# Mean metastability penalty of a mutual-exclusion element from a truncated delay record

## Question

I am characterising the mutual-exclusion element in a pausible clock generator. One input receives the ring oscillator's clock request, once per period $T$. The other receives a port request. In each trial the ring runs unpaused until a single port request arrives, at a time unrelated to the ring's phase.

I log the extra delay $t$ of the first grant, beyond the element's uncontended delay. My recorder keeps an event if its logged delay exceeds a threshold $s_0$. The numbers below are made for this exercise and rounded as data would be.

| Quantity | Value |
|---|---|
| Clock period $T$ | 2.00 ns |
| Port requests $N$ | 200000 |
| Recorder threshold $s_0$ | 40 ps |
| Recorded events $n$ | 1131 |
| Mean delay of recorded events $m$ | 58.3 ps |
| Recorded events later than $s_1=$ 70 ps, $n_1$ | 224 |
| Standard uncertainty $u_b$ of the uncontended delay | 1.0 ps |

The model I was given says that requests separated by $d$ cost

$$t=\tau\ln\frac{W}{|d|}\quad(0<|d|<W),\qquad t=0\quad(|d|\ge W).$$

What are $\tau$ and $W$? Is $m$ the mean penalty of a contended request, and does such a mean exist at all when the delay has no upper bound? How do the errors in my data carry through?

## Answer

The mean exists and equals $\tau$. It is not $m$ but $m-s_0$, because your recorder discards the short delays.

**Premises.** Let $d$ be the arrival time of the port request minus that of the nearest clock request. I take $d$ as uniform between $-T/2$ and $T/2$, with $2W<T$, and the trials as independent. "Contended" means $|d|<W$. The settings $T$, $s_0$ and $s_1$ are taken as exact.

### From separation to delay

A request is contended with probability $2W/T$. Given contention, $v=|d|/W$ is uniform between 0 and 1, and $t=-\tau\ln v$. The delay exceeds $s\ge0$ when $v<e^{-s/\tau}$, so

$$P(t>s\mid\text{contended})=e^{-s/\tau},\qquad \langle t\rangle=-\tau\int_0^1\ln v\,dv=\tau .$$

The distribution is exponential. There is no worst case, since $t\to\infty$ as $d\to0$. The mean is finite because each further $\tau$ of delay requires a separation smaller by a factor $e$.

### Undoing the threshold

For a recorded event, let $y=t-s_0$. Then

$$P(y>a\mid t>s_0)=\frac{e^{-(s_0+a)/\tau}}{e^{-s_0/\tau}}=e^{-a/\tau}.$$

The excess over the threshold has the same exponential distribution as the full delay, with mean $\tau$ and variance $\tau^2$. The probability that a port request is recorded is

$$p=\frac{2W}{T}e^{-s_0/\tau}.$$

Equating the mean excess and the recorded fraction to their model values gives

$$\tau=m-s_0,\qquad W=\frac T2\,\frac nN\,e^{s_0/\tau}.$$

Your data yield $\tau=$ 18.3 ps and $W=$ 50.3 ps. This satisfies $2W<T$. The recorder keeps 11.2 % of the contended requests.

The expected number of port requests delayed by more than $s$ falls along a straight line on the logarithmic axis, by a factor $e$ for each $\tau$ of delay. The line is drawn for $N=$ 200000, $T=$ 2.00 ns and the fitted $\tau=$ 18.3 ps and $W=$ 50.3 ps, so it passes through the count $n$ at $s_0$; the count $n_1$ at $s_1$, which was not used in the fit, lies close to it. Left of the threshold the line is an extrapolation, and its value at $s=0$ is the inferred number of contended requests, most of which the recorder discards.

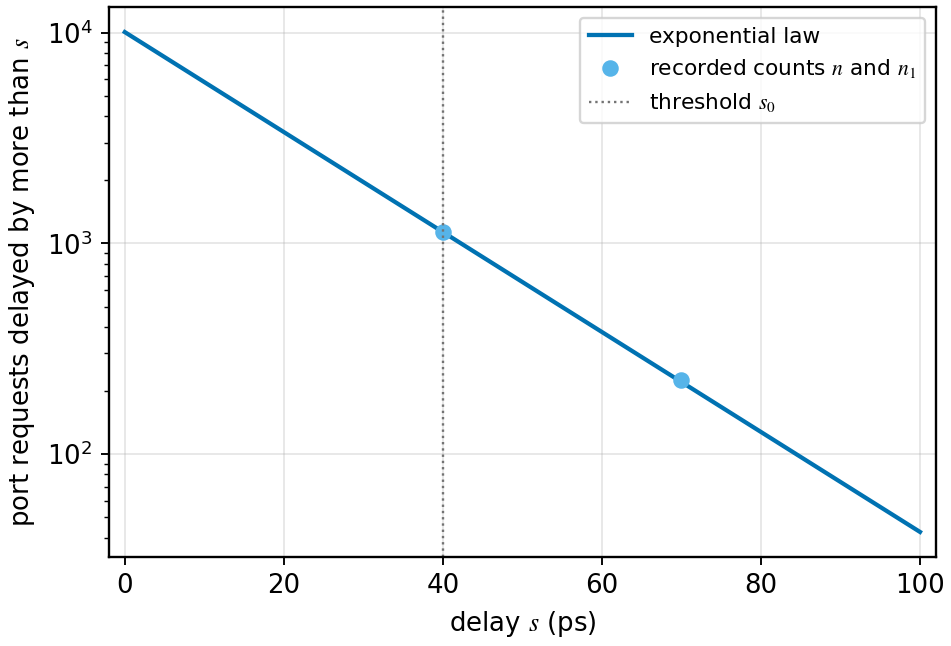

### Counting errors

Given $n$, the mean of $n$ independent excesses has variance $\tau^2/n$, so

$$u_\tau=\frac{\tau}{\sqrt n}.$$

The count is binomial, with variance $Np(1-p)$, estimated by $n(1-n/N)$. The mean excess has expectation $\tau$ whatever the value of $n\ge1$, so its error is uncorrelated with that of the count. To first order,

$$\frac{\delta W}{W}=\frac{\delta n}{n}-\frac{s_0}{\tau}\,\frac{\delta\tau}{\tau}.$$

The second term is the price of extrapolating from $s_0$ back to zero delay. An overestimate of $\tau$ makes $W$ too small.

### Error in the uncontended delay

Suppose every logged delay is too large by the same $b<s_0$. The recorder then selects true delays above $s_0-b$. Their true mean is $s_0-b+\tau$, and their logged mean is $s_0+\tau$. The offset cancels in $m-s_0$, so $\tau$ is unaffected.

The count does change, because the true threshold is lower. The formula for $W$ then returns $We^{b/\tau}$ instead of $W$, a relative error of $b/\tau$ to first order. With $b$ independent of the counting errors,

$$\left(\frac{u_W}{W}\right)^2=\frac{1-n/N+(s_0/\tau)^2}{n}+\left(\frac{u_b}{\tau}\right)^2 .$$

The results with standard uncertainties are

- $\tau=$ 18.3 ± 0.5 ps, which is also the mean penalty of a contended request;
- $W=$ 50.3 ± 4.5 ps.

Rounding $m$ shifts it by at most 0.05 ps. That moves $\tau$ by the same amount, less than a tenth of $u_\tau$. It moves $W$ by at most 0.60 % to first order, against a relative uncertainty of 9.0 %. I left it out of the uncertainties above.

### Do the data fit an exponential?

Two parameters fitted to $n$ and $m$ leave $n_1$ as a test. Put $x=(s_1-s_0)/\tau$ and $q=e^{-x}$. The model predicts $nq=$ 219.5 late events, and you counted 224.

The prediction uses a $\tau$ fitted to the same events, so its error is correlated with that of $n_1$. Let $I_i$ be 1 if event $i$ is late and 0 otherwise. To first order the difference between count and prediction is

$$\Delta=\sum_{i=1}^{n}\left[I_i-q-qx\left(\frac{y_i}{\tau}-1\right)\right].$$

The covariance of $I_i$ with $y_i/\tau$ is

$$\int_x^\infty(z-1)e^{-z}\,dz=xq .$$

The variance of each bracket is therefore $q(1-q)-2x^2q^2+x^2q^2$, and

$$\operatorname{var}\Delta=n\left[q(1-q)-x^2q^2\right].$$

The standard deviation is 7.9 events. Your difference of 4.5 is smaller than that, so this test gives no reason to reject the exponential law. A common offset $b$ cancels here too, because $s_1-s_0$ does not contain it.

### Penalty averaged over all port requests

Uncontended requests contribute zero, so the average over all port requests is

$$A=\frac{2W}{T}\,\tau=\frac nN\,\tau\,e^{s_0/\tau}.$$

The errors of $W$ and $\tau$ are correlated, so they must not be combined as if independent. Differentiating the last form, and adding the offset as before, gives

$$\left(\frac{u_A}{A}\right)^2=\frac{1-n/N+(1-s_0/\tau)^2}{n}+\left(\frac{u_b}{\tau}\right)^2 .$$

Hence $A=$ 0.92 ± 0.066 ps. Its relative uncertainty is smaller than that of $W$, because an overestimate of $\tau$ raises the penalty per contended request while lowering the inferred number of such requests.